MARGIN COMMENTS ON THE ABSORPTION EDGE EXPONENT

1. What is claimed, and with which signs

A photon lifts a core electron into the conduction band of a metal. Near the threshold ω₀ the absorption into angular momentum l follows

I_l(ω) ∝ [ξ/(ω − ω₀)]^α_l,
α_l = 2δ_l/π − 2 Σ_l′ (2l′ + 1)(δ_l′/π)².

This is the Mahan–Nozières–De Dominicis result. Here ħ = 1, ξ is a cutoff energy, and δ_l is the phase shift which the core hole causes at the Fermi level, positive for attraction. A positive α_l gives a divergence, a negative one an edge that starts from zero.

The premises are zero temperature, conduction electrons that do not interact with one another, and a core hole that is fixed, long-lived and without internal structure. Its potential is spherical and independent of spin. A channel is one set (l, m, σ), so each l supplies 2(2l + 1) channels, and the electron number in each channel is conserved after the photon has acted. Write a = δ/π for a channel.

2. A ladder of levels replaces the band

Give each channel the levels kΔ, with k any integer, and fill those with k ≤ 0. The hole adds the contact potential V Σ_kk′ c†_k c_k′ with V < 0. Its one-electron energies E obey

1/V = Σ_k 1/(E − kΔ) = (π/Δ) cot(πE/Δ),

with the sum taken symmetrically. Hence E = (m − a)Δ for integer m, where tan πa = −πV/Δ and 0 < a < 1/2. Every level moves down by the same fraction a of the spacing.

The eigenvector components are proportional to 1/(m − a − k). Since Σ_k 1/(k − m + a)² = π²/sin²πa, the overlap of old level k with new level m is, up to a common sign,

A_km = sin(πa) / [π(k − m + a)].

The photon puts its electron into the local orbital, ψ† = Σ_k c†_k. The overlap of that orbital with new level m is Σ_k A_km = cos πa, which does not depend on m.

3. The first two lines already contain the exponent

The final states form lines at ω₀ + nΔ with weights w_n. Compare n = 0 with n = 1. Represent the sea by its top N levels and let N → ∞ at the end, with the lower end of the filling held fixed.

In a spectator channel the many-electron overlap is the determinant of A_km. In the receiving channel it has one more row, for the extra electron, and one more column, which is constant. Both are Cauchy determinants, the constant column being the case of one old level sent to infinity. In units of Δ, let the new levels be x_i = m − a and the old ones y_j = k. Moving one electron from x to x′ multiplies the determinant by

R = Π_i (x′ − x_i)/(x − x_i) · Π_j (x − y_j)/(x′ − y_j),

where i runs over the other filled new levels. Raising the top electron by one step gives, after the products telescope,

spectator: R = −aN/(N − a) → −a,
receiver: R = (1 − a)(N + 1)/(N + 1 − a) → 1 − a.

At energy Δ above the first line exactly one channel is excited, by one step. These final states are orthogonal, so their weights add:

w₁/w₀ = (1 − a_l)² + Σ_spectators a² ≡ g_l.

Expanding the first square gives g_l = 1 − 2a_l + Σ_all a². The last sum contains each l′ 2(2l′ + 1) times, so g_l = 1 − α_l. This is Hopfield's rule: 1 − α_l is the sum of the squared displaced charges, with q = 1 − a in the receiving channel and q = −a in each spectator.

4. Where the term linear in δ comes from

The added electron contributes +1 and the hole potential contributes −a to the same amplitude. They add before squaring, and the cross term −2a is the source of 2δ_l/π in α_l. The squares a² come from all channels, including the receiving one.

5. Why the other lines bring no new exponent

Represent old level k by exp(ikx)/√(2π) on 0 < x < 2π, and new level m by exp[i(m − a)x]/√(2π). Their overlap is exp(−iπa) A_km, so the representation is faithful up to a constant phase. The hole thus multiplies every electron's wave function by exp(−iax). On this interval

x = π − 2 Σ_n≥1 sin(nx)/n.

Multiplication by exp(inx), summed over electrons, is ρ†_n = Σ_k c†_(k+n) c_k. On states with a filled sea far below and empty levels far above, [ρ_n, ρ†_n′] = n δ_nn′, because n more levels k than levels k + n are filled. So b_n = ρ_n/√n is a boson operator, and the hole acts through

U = phase × Π_n exp[(a/√n)(b†_n − b_n)].

For fixed electron number, the fermion excitations of energy nΔ correspond to the partitions of n. So do the boson states of that energy, and the bosons therefore span the whole space.

The commutator [ρ_n, ψ†] = ψ† shows that ψ† acting on the old sea gives an eigenstate of b_n with eigenvalue 1/√n. Seen from the new levels, U† changes this to (1 − a)/√n. In a spectator channel the eigenvalue is −a/√n. Each case is a coherent state with eigenvalue q/√n, whose number of quanta is Poisson distributed with mean q²/n.

Let z count steps of energy Δ. Relative to the first line, all modes and channels together give

Σ_n (w_n/w₀) zⁿ = exp(g Σ_n zⁿ/n) = (1 − z)^(−g),
w_n/w₀ = Γ(n + g)/[Γ(g) n!].

Modes above n cannot contribute to line n. One mode per channel therefore suffices for w₁/w₀, and three modes suffice for the first four lines. Neighbouring lines obey

(n + 1)(1 − w_(n+1)/w_n) = 1 − g = α,

so each neighbouring pair returns the same α. If all phase shifts vanish, then g = 1 and all lines are equally strong: the edge is a plain step.

6. A check at the second excited line

Fermions offer two states at 2Δ in one spectator channel. Either the top electron rises by two steps, or the one below it does. The determinant formula gives, for N → ∞, the amplitudes −a(1 − a)/2 and −a(1 + a)/2. Their squares add to a²(1 + a²)/2. The boson result with g = a² is g(g + 1)/2, which is the same.

7. From lines to a power law, and what ξ means

Keep the modes n ≤ M and normalise the coherent state. The first line then has weight w₀ = exp(−g Σ_n≤M 1/n), which tends to zero as M grows. Set ξ = MΔ and ω − ω₀ = nΔ, and let Δ → 0 at fixed ξ and ω. The harmonic sum tends to ln M + γ, with γ Euler's constant, and Γ(n + g)/n! tends to n^(g−1). The absorption per unit energy, w_n/Δ, becomes

I(ω) = exp(−γg)/[Γ(g) ξ] · [ξ/(ω − ω₀)]^(1−g), 0 < ω − ω₀ ≤ ξ.

The exponent is α = 1 − g, as claimed. The cutoff enters the prefactor but not the exponent. The first lines for different receiving l are offset by a fraction of Δ, so their thresholds merge in this limit.

8. Numbers for an L₂,₃ edge

Take a model metal line whose atoms have a 2p core level. The dipole rule allows l = 0 and l = 2. The L₃ and L₂ thresholds have separate ω₀ but, under the premises of comment 1, the same exponents.

Assume δ₀ = 0.8 rad, δ₁ = 0.2 rad and no phase shifts beyond l = 2. Complete screening of the hole requires Friedel's sum rule, 2 Σ_l (2l + 1)δ_l/π = 1, which fixes δ₂ = 0.0342 rad. The displaced charges q then add to zero. The general formula gives

α₀ = 0.3541,
α₂ = −0.1334.

The s part diverges and the d part vanishes at threshold. If both dipole strengths are nonzero, the s part dominates as ω → ω₀.

δ₀ is varied in the plot of the two exponents, with δ₁ = 0.2 rad held fixed and δ₂ readjusted by Friedel's sum rule. As δ₀ grows, α₀ rises from negative to positive values while α₂ falls from positive to negative ones. Between their zeros both parts diverge at threshold; at the assumed δ₀ only the s part does.

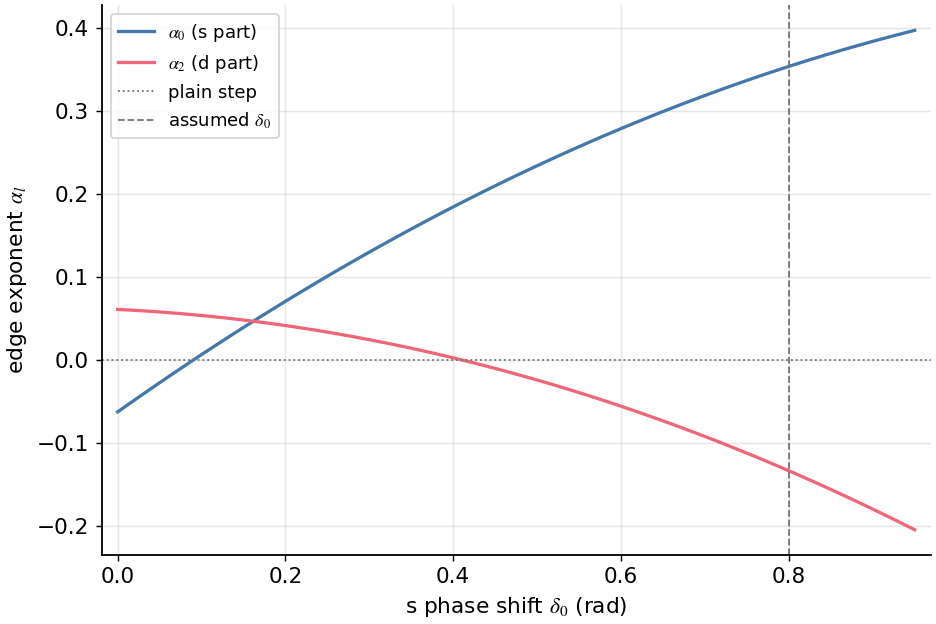

The ladder gives these relative line weights w_n/w₀:

n = 0: s 1, d 1
n = 1: s 0.6459, d 1.133
n = 2: s 0.5315, d 1.209
n = 3: s 0.4688, d 1.263

One minus the n = 1 entry is α₀ or α₂.

The approach to the full sea can be followed in the receiving s channel alone, where R² must tend to (1 − a₀)² = 0.5555:

N = 1: R² = 0.7295
N = 10: R² = 0.5822
N = 100: R² = 0.5584

For N = 1, R is the ratio of two 2 × 2 determinants.

9. The ladder against the continuum formula

Assume a spacing Δ = 10 meV and a cutoff ξ = 5 eV, hence M = 500. The absorption per unit energy, w_n/Δ from the ladder and I(ω) from comment 7, is in 1/eV:

ω − ω₀ = 0.1 eV, s: ladder 0.3905, power law 0.3953
ω − ω₀ = 0.1 eV, d: ladder 0.06613, power law 0.06571
ω − ω₀ = 1 eV, s: ladder 0.1746, power law 0.1749
ω − ω₀ = 1 eV, d: ladder 0.08932, power law 0.08935

For the s part the relative difference falls from 1.2 percent at the lower energy to 0.18 percent at the higher one. It stems from the finite spacing: the exponent obtained from neighbouring ladder lines is α₀ at both energies.